# Level order of a donor with position-dependent screening in silicon

## Problem

I take one electron bound to a singly charged donor in silicon and describe it by the following model. The electron moves in a single isotropic, parabolic band with an assumed effective mass $m$ of 0.3 times the free-electron mass. The Hamiltonian is $-(\hbar^2/2m)\nabla^2+V(r)$, it does not act on spin, and energies are counted from the band edge. With $q$ the elementary charge, the potential energy in SI units is

$$V(r)=-\frac{q^2}{4\pi\epsilon_0\,\epsilon(r)\,r},\qquad \frac{1}{\epsilon(r)}=\frac{1}{\epsilon_s}+\left(1-\frac{1}{\epsilon_s}\right)e^{-r/\lambda}. \tag{1}$$

The screening function $\epsilon(r)$ rises from 1 at the donor to the static dielectric constant $\epsilon_s$ far from it. For silicon I use $\epsilon_s$ = 11.7, a compiled value at 300 K (Ioffe Institute). The exponential form in (1) is part of the model, and the screening length is assumed to be $\lambda$ = 0.1 nm. The energies below rest on the assumed $m$ and $\lambda$, so they are results for this model.

I write $E(n_r,l)$ for the level with angular momentum $l$ and $n_r$ radial nodes. The principal quantum number is $n=n_r+l+1$, so that 2s means $(n_r,l)=(1,0)$, 2p means $(0,1)$ and 3d means $(0,2)$.

**(a)** Find the natural units of length and energy, and the sign of $\nabla^2V$ for $r>0$.

**(b)** Prove that this sign fixes the order of $E(n_r+1,l)$ and $E(n_r,l+1)$, and order the levels within the shells $n=2$ and $n=3$.

**(c)** Decide the order of $E(n_r+1,l)$ and $E(n_r,l+2)$.

**(d)** Express the 2s–2p and 3p–3d splittings through $\nabla^2V$ to first order in the short-range part of the potential, and evaluate them.

**(e)** Compute the 1s, 2s, 2p and 3d levels by the Rayleigh–Ritz method. Use the radial functions $x^{l+1}e^{-\alpha_ix}$, where $x$ is the radius in the length unit of (a), with $\alpha_i=\alpha_0\tau^i$, $\alpha_0$ = 0.1, $\tau$ = 1.4 and $i=0,\dots,23$. Repeat the 2s–2p splitting with $\tau$ = 1.5 and $i=0,\dots,19$.

## Solution

### (a) Units and the sign of the Laplacian

I split (1) into a Coulomb term and a short-range term:

$$V(r)=-\frac{C}{r}\left[1+(\epsilon_s-1)e^{-r/\lambda}\right],\qquad C=\frac{q^2}{4\pi\epsilon_0\epsilon_s}.$$

The data give $C$ = 0.1231 eV nm and $B=\hbar^2/2m$ = 0.1270 eV nm². From these two constants I form a length and an energy:

- $a=2B/C$ = 2 × (0.1270 eV nm²)/(0.1231 eV nm) = 2.064 nm;
- $E_*=B/a^2=C/(2a)$ = (0.1231 eV nm)/(2 × 2.064 nm) = 29.82 meV.

I set $x=r/a$, $\mathcal E=E/E_*$ and $U=V/E_*$, and write the wave function as a spherical harmonic times $u(x)/x$. The radial equation becomes $H_lu=\mathcal Eu$, with $u(0)=0$ and

$$H_l=-\frac{d^2}{dx^2}+\frac{l(l+1)}{x^2}+U(x), \tag{2}$$

$$U=-\frac2x+\delta U,\qquad \delta U=-2(\epsilon_s-1)\frac{e^{-\mu x}}{x}. \tag{3}$$

Here $\mu=a/\lambda$ = (2.064 nm)/(0.1 nm) = 20.64. Without $\delta U$ the levels are the Coulomb levels $-E_*/n^2$, and $(n_r+1,l)$ is degenerate with $(n_r,l+1)$.

Primes denote derivatives with respect to $x$. For a radial function of $x$ the Laplacian is $\nabla^2U=(x^2U')'/x^2=(xU)''/x$. The Coulomb term contributes nothing at $x>0$, because $x$ times that term is constant. What remains is

$$\nabla^2U=-2(\epsilon_s-1)\,\mu^2\,\frac{e^{-\mu x}}{x}<0\qquad\text{for all }x>0. \tag{4}$$

With the units restored, $\nabla^2V=-C(\epsilon_s-1)e^{-r/\lambda}/(\lambda^2r)$, which at $r=\lambda$ equals −484 eV/nm².

Gauss's law gives the meaning of this sign. If $qZ(r)$ is the charge of the donor together with the polarisation charge inside the radius $r$, then $dV/dr=q^2Z/(4\pi\epsilon_0r^2)$, and differentiating (1) gives

$$Z(r)=\frac1{\epsilon_s}+\left(1-\frac1{\epsilon_s}\right)\left(1+\frac r\lambda\right)e^{-r/\lambda}.$$

Since $\nabla^2V=[q^2/(4\pi\epsilon_0r^2)]\,dZ/dr$, a negative Laplacian says that the enclosed charge falls with radius, here from $q$ to $q/\epsilon_s$.

### (b) The ordering theorem

I carry out the proof for either sign of the Laplacian. My premises are that $U=-2/x+\delta U$, and that $x\,\delta U$ is smooth, has a convergent power series at the origin and decays exponentially at infinity. The potential (3) meets them. The attractive Coulomb tail provides infinitely many bound states for each $l$.

The two levels that I want to compare belong to different operators, $H_l$ and $H_{l+1}$, and have different node numbers. I will construct an operator that has the spectrum of $H_l$ without its lowest level and differs from $H_{l+1}$ by a function of one sign.

**Step 1: the nodeless state.** I fix $l$ and put $k=l+1$. Let $u>0$ be the lowest state of $H_l$, with energy $\mathcal E_0=\mathcal E(0,l)<0$. I define

$$w=\frac kx-\frac{u'}{u},\qquad g=w'.$$

Then $u''/u=(u'/u)'+(u'/u)^2=k(k-1)/x^2-2kw/x+w^2-g$. By (2) the same ratio equals $k(k-1)/x^2+U-\mathcal E_0$. The centrifugal terms cancel, and I am left with

$$g=w^2-\frac{2kw}{x}+\mathcal E_0-U. \tag{5}$$

I need the behaviour of $g$ at both ends. At the origin the regular Frobenius solution is $x^k$ times a power series with a nonzero constant term, so $w$ and $g$ are finite there. At infinity the decaying solution has $u'/u\to-\sqrt{-\mathcal E_0}$, so $w^2\to-\mathcal E_0$, and (5) gives $g\to0$. Thus $g$ is a bounded function.

**Step 2: removing the lowest level.** With $W=-u'/u=w-k/x$ I introduce the first-order operators

$$A=\frac{d}{dx}+W,\qquad A^\dagger=-\frac{d}{dx}+W.$$

Their products are $A^\dagger A=-d^2/dx^2+W^2-W'$ and $AA^\dagger=-d^2/dx^2+W^2+W'$. Because $W^2-W'=u''/u$, the first product is $H_l-\mathcal E_0$. The second defines a partner operator $\tilde H=AA^\dagger+\mathcal E_0=H_l+2W'$. Now $W'=k/x^2+g$, and $k(k-1)+2k=(l+1)(l+2)$ is the centrifugal coefficient of the next angular momentum. Therefore

$$\tilde H=H_{l+1}+2g(x). \tag{6}$$

The factorisation implies $\tilde HA=AH_l$ and $H_lA^\dagger=A^\dagger\tilde H$. Let $\chi$ be a normalised excited bound state of $H_l$ with energy $\mathcal E$. Then $A\chi=u\,(\chi/u)'$ solves the equation of $\tilde H$ at the same energy, vanishes at the origin and decays at infinity. Its squared norm is $\mathcal E-\mathcal E_0>0$, so it is a bound state of $\tilde H$. The nodeless state has no image, since $Au=0$.

Conversely, a bound state $f$ of $\tilde H$ behaves as $x^{k+1}$ at the origin, and $A^\dagger f$ is a regular, decaying solution for $H_l$ at the same energy. It cannot vanish identically, because $A^\dagger f=0$ requires $f\propto1/u$, which is not normalisable. It is orthogonal to $u$, because $\langle u|A^\dagger f\rangle=\langle Au|f\rangle=0$. The bound-state energies of $\tilde H$ are therefore $\mathcal E(1,l),\mathcal E(2,l),\dots$, and the one with index $n_r$, counted from zero, is $\mathcal E(n_r+1,l)$.

**Step 3: an equation for $g$.** I differentiate (5), multiply by $x^2$ and collect the terms in $g$:

$$x^2\left[g'+2\left(\frac kx-w\right)g\right]-2kw=-x^2U'.$$

Since $k/x-w=u'/u$, the square bracket is $y'/u^2$ with $y=u^2g$. One more derivative turns $w$ into $g=y/u^2$ and brings the Laplacian to the right-hand side:

$$\left(\frac{x^2y'}{u^2}\right)'-\frac{2k\,y}{u^2}=-x^2\,\nabla^2U. \tag{7}$$

By step 1, $g$ is bounded while $u$ vanishes at both ends, so $y\to0$ for $x\to0$ and for $x\to\infty$.

**Step 4: the sign of $g$.** Let $\nabla^2U<0$ for all $x>0$, so that the right-hand side of (7) is positive. Suppose that $y\ge0$ at some point $x>0$. Since $y$ tends to zero at both ends, it then reaches a non-negative maximum at an interior point. At that point $y'=0$ and $y''\le0$, and the left-hand side of (7) reduces to $(x^2y''-2ky)/u^2\le0$. This is a contradiction. Hence $y<0$, and with it $g<0$, for all $x>0$. If instead $\nabla^2U>0$ for all $x>0$, the same argument applied to $-y$ gives $g>0$.

**Step 5: comparison of the spectra.** By the min–max principle, the eigenvalue with index $n_r$ is the minimum, over subspaces of dimension $n_r+1$, of the largest expectation value in the subspace. For $g<0$ I choose the subspace spanned by the lowest $n_r+1$ states of $H_{l+1}$. In it the expectation value of $H_{l+1}$ is at most $\mathcal E(n_r,l+1)$, and that of $2g$ has a strictly negative maximum, because the subspace has finite dimension. By (6), the eigenvalue of $\tilde H$ with index $n_r$ then lies strictly below $\mathcal E(n_r,l+1)$. For $g>0$ I exchange the roles of the two operators. With step 2 this gives the theorem of Baumgartner, Grosse and Martin:

$$\begin{aligned}\nabla^2V<0\ \text{ for all }r>0\quad&\Longrightarrow\quad E(n_r+1,l)<E(n_r,l+1),\\ \nabla^2V>0\ \text{ for all }r>0\quad&\Longrightarrow\quad E(n_r+1,l)>E(n_r,l+1).\end{aligned} \tag{8}$$

The Coulomb potential is the dividing case. There $u=x^ke^{-x/k}$, so $w=1/k$ and $g=0$, and (6) reproduces the Coulomb degeneracy.

For the donor, (4) selects the first line of (8). The two levels in that line have the same $n$, so the energy rises with $l$ within each shell:

$$E_{2s}<E_{2p},\qquad E_{3s}<E_{3p}<E_{3d}.$$

The sign in (4) holds for any $\epsilon_s>1$, $\lambda>0$ and $m>0$. This order is therefore independent of the values that I assumed for the mass and the screening length.

### (c) Levels two units of angular momentum apart

For an isotropic oscillator the energy depends on $2n_r+l$, so $(n_r+1,l)$ is degenerate with $(n_r,l+2)$, and $(1/r)\,dV/dr$ is constant. A second theorem of Baumgartner, Grosse and Martin, which I quote, concerns the departure from this case. For a central potential in which both levels exist, if

$$\frac{d}{dr}\left(\frac1r\frac{dV}{dr}\right)$$

is positive for all $r>0$, then $E(n_r+1,l)>E(n_r,l+2)$, and if it is negative for all $r>0$, the inequality is reversed. From (3) I find

$$\left(\frac{U'}{x}\right)'=-\frac{2}{x^4}\left[3+(\epsilon_s-1)\left(3+3\mu x+\mu^2x^2\right)e^{-\mu x}\right]<0,$$

so the theorem gives $E(n_r+1,l)<E(n_r,l+2)$.

For this donor I can also derive the inequality from (8). The difference $H_{l+2}-H_{l+1}=2(l+2)/x^2$ is positive, so the min–max argument of step 5 shows that a level with a fixed number of nodes rises with $l$. Joining this to the first line of (8),

$$E(n_r+1,l)<E(n_r,l+1)<E(n_r,l+2). \tag{9}$$

For $n_r=l=0$ this reads $E_{2s}<E_{2p}<E_{3d}$.

### (d) The splittings to first order

In the shell $n\ge2$ I consider the gap between the two levels of highest angular momentum,

$$\Delta_n=E(0,n-1)-E(1,n-2).$$

Thus $\Delta_2=E_{2p}-E_{2s}$ and $\Delta_3=E_{3d}-E_{3p}$, and both are positive by (8). The perturbation $\delta U$ conserves $l$, and the radial levels at fixed $l$ are nondegenerate. The first-order shift of each level is therefore the expectation value of $\delta U$ in its Coulomb state.

With $\rho=2x/n$, the radial probability densities of the Coulomb states $(0,n-1)$ and $(1,n-2)$, each normalised to unity in $x$, are

$$P_0=\frac2n\,\frac{\rho^{2n}e^{-\rho}}{(2n)!},\qquad P_1=\frac2n\,\frac{\rho^{2n-2}(2n-2-\rho)^2e^{-\rho}}{2n\,(2n-2)!}.$$

I bring them to the common denominator $(2n)!$ and subtract:

$$P_1-P_0=\frac2n\,\frac{2n-2}{(2n)!}\,\rho^{2n-2}\left[(2n-1)(2n-2)-2(2n-1)\rho+\rho^2\right]e^{-\rho}.$$

The product of $\rho^{2n-2}$, the square bracket and the exponential equals $\rho\,d^2(\rho^{2n-1}e^{-\rho})/d\rho^2$. Returning to $x$, I obtain

$$P_1-P_0=\frac{n^2(n-1)}{2}\;x\left(\frac{P_0}{x}\right)''.$$

I insert this into $\Delta_n^{(1)}=E_*\int_0^\infty(P_0-P_1)\,\delta U\,dx$ and integrate by parts twice. The boundary terms vanish, because $P_0/x$ starts as $x^{2n-1}$ and decays exponentially, while $x\,\delta U$ is smooth at the origin. Since $(x\,\delta U)''/x=\nabla^2U$ for $x>0$, the result is

$$\Delta_n^{(1)}=-\frac{n^2(n-1)}{2}\,E_*\int_0^\infty P_0\,\nabla^2U\,dx. \tag{10}$$

To first order the gap is thus proportional to the mean Laplacian in the nodeless state. The weight $P_0$ is positive, so (10) has the sign that (8) requires.

For the Laplacian (4) I need one integral, which follows from $\int_0^\infty x^pe^{-sx}dx=p!/s^{p+1}$:

$$\int_0^\infty P_0\,\frac{e^{-\mu x}}{x}\,dx=\frac{1}{n^2\,(1+n\mu/2)^{2n}}.$$

The working formula is then

$$\Delta_n^{(1)}=E_*\,\frac{(n-1)(\epsilon_s-1)\,\mu^2}{(1+n\mu/2)^{2n}}. \tag{11}$$

With $\epsilon_s-1$ = 10.7 and $\mu$ = 20.64, it gives

- for 2s–2p, $\Delta_2^{(1)}$ = 29.82 meV × 0.0208 = **0.620 meV**;
- for 3p–3d, $\Delta_3^{(1)}$ = 29.82 meV × 8.56 × 10⁻⁶ = **2.55 × 10⁻⁴ meV**.

### (e) Rayleigh–Ritz levels

To find the dimensionless strength of the short-range term, I rewrite (2) in the variable $z=\mu x=r/\lambda$:

$$H_l=\mu^2\left[-\frac{d^2}{dz^2}+\frac{l(l+1)}{z^2}-\frac{2}{\mu z}-\sigma\,\frac{e^{-z}}{z}\right],\qquad \sigma=\frac{2(\epsilon_s-1)}{\mu}.$$

The data give $\sigma$ = 1.04, which is not small compared with 1. I therefore keep the whole of $\delta U$ in the Hamiltonian and diagonalise it in the prescribed basis.

The basis functions are $\chi_i=x^k\phi_i$, with $\phi_i=e^{-\alpha_ix}$ and again $k=l+1$. One integration by parts combines the kinetic and centrifugal terms:

$$\int_0^\infty\left[\chi_i'\chi_j'+\frac{k(k-1)}{x^2}\chi_i\chi_j\right]dx=\int_0^\infty x^{2k}\phi_i'\phi_j'\,dx.$$

With $s=\alpha_i+\alpha_j$ the overlap integral is $(2k)!/s^{2k+1}$, and the integral above is $\alpha_i\alpha_j$ times the overlap. The Coulomb term gives $-2\,(2k-1)!/s^{2k}$, and the short-range term gives $-2(\epsilon_s-1)(2k-1)!/(s+\mu)^{2k}$. After normalising each basis function to unity, I have the overlap and Hamiltonian matrices

$$S_{ij}=\left(\frac{2\sqrt{\alpha_i\alpha_j}}{s}\right)^{2k+1}, \tag{12}$$

$$H_{ij}=S_{ij}\left\{\alpha_i\alpha_j-\frac sk\left[1+(\epsilon_s-1)\left(\frac{s}{s+\mu}\right)^{2k}\right]\right\}. \tag{13}$$

By the Rayleigh–Ritz theorem, the eigenvalues of $H\mathbf c=\mathcal E\,S\mathbf c$, taken in increasing order, are upper bounds on $\mathcal E(0,l),\mathcal E(1,l),\dots$ I solve this problem for $k=1,2,3$ and multiply the eigenvalues by $E_*$ = 29.817 meV.

| Level | $(n_r,l)$ | Coulomb level $-E_*/n^2$ (meV) | Ritz eigenvalue $\mathcal E$ | Ritz level (meV) |
|---|---|---|---|---|
| 1s | (0, 0) | -29.817 | -1.66247 | -49.571 |
| 2s | (1, 0) | -7.454 | -0.31482 | -9.387 |
| 2p | (0, 1) | -7.454 | -0.25003 | -7.455 |
| 3d | (0, 2) | -3.313 | -0.11111 | -3.313 |

The computed levels follow the chain (9), with 2s lying 6.07 meV below 3d. Relative to the Coulomb level of the second shell, the 2s level is lowered by 1.93 meV and the 2p level by 7.7 × 10⁻⁴ meV, so nearly all of the splitting comes from the s state. Its value is

$\Delta_2$ = (-7.455 meV) − (-9.387 meV) = **1.93 meV**.

The second basis gives 1.93 meV. As a difference of two upper bounds, this value is a variational estimate of the model's splitting, whose positive sign is proved by (4) and (8). It is 3.12 times the first-order result of (11).

The figure compares the Rayleigh–Ritz 2s–2p splitting at the assumed $\lambda$ = 0.1 nm with the first-order splittings (11), drawn against $\lambda$ for fixed $\epsilon_s$ = 11.7 and $m$ = 0.3 free-electron masses. Both first-order gaps are positive, as (8) requires, and for $\lambda\ll a$ they grow as $\lambda^2$ (2s–2p) and $\lambda^4$ (3p–3d), with the 3p–3d gap smaller by orders of magnitude. The Ritz point lies above the 2s–2p curve, because at $\sigma$ = 1.04 the short-range term is too strong for first order.

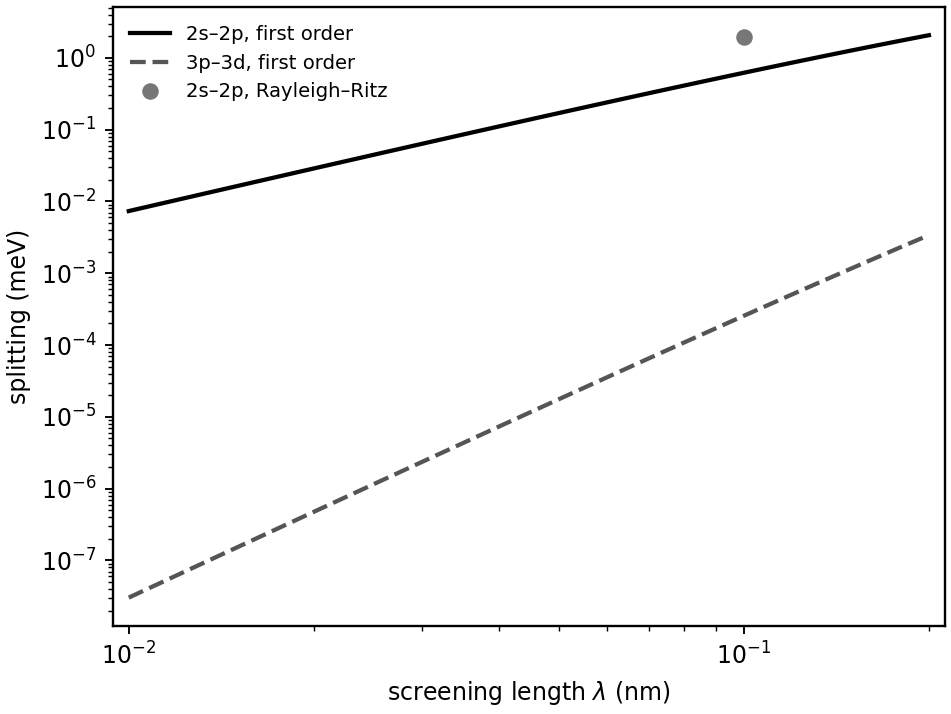

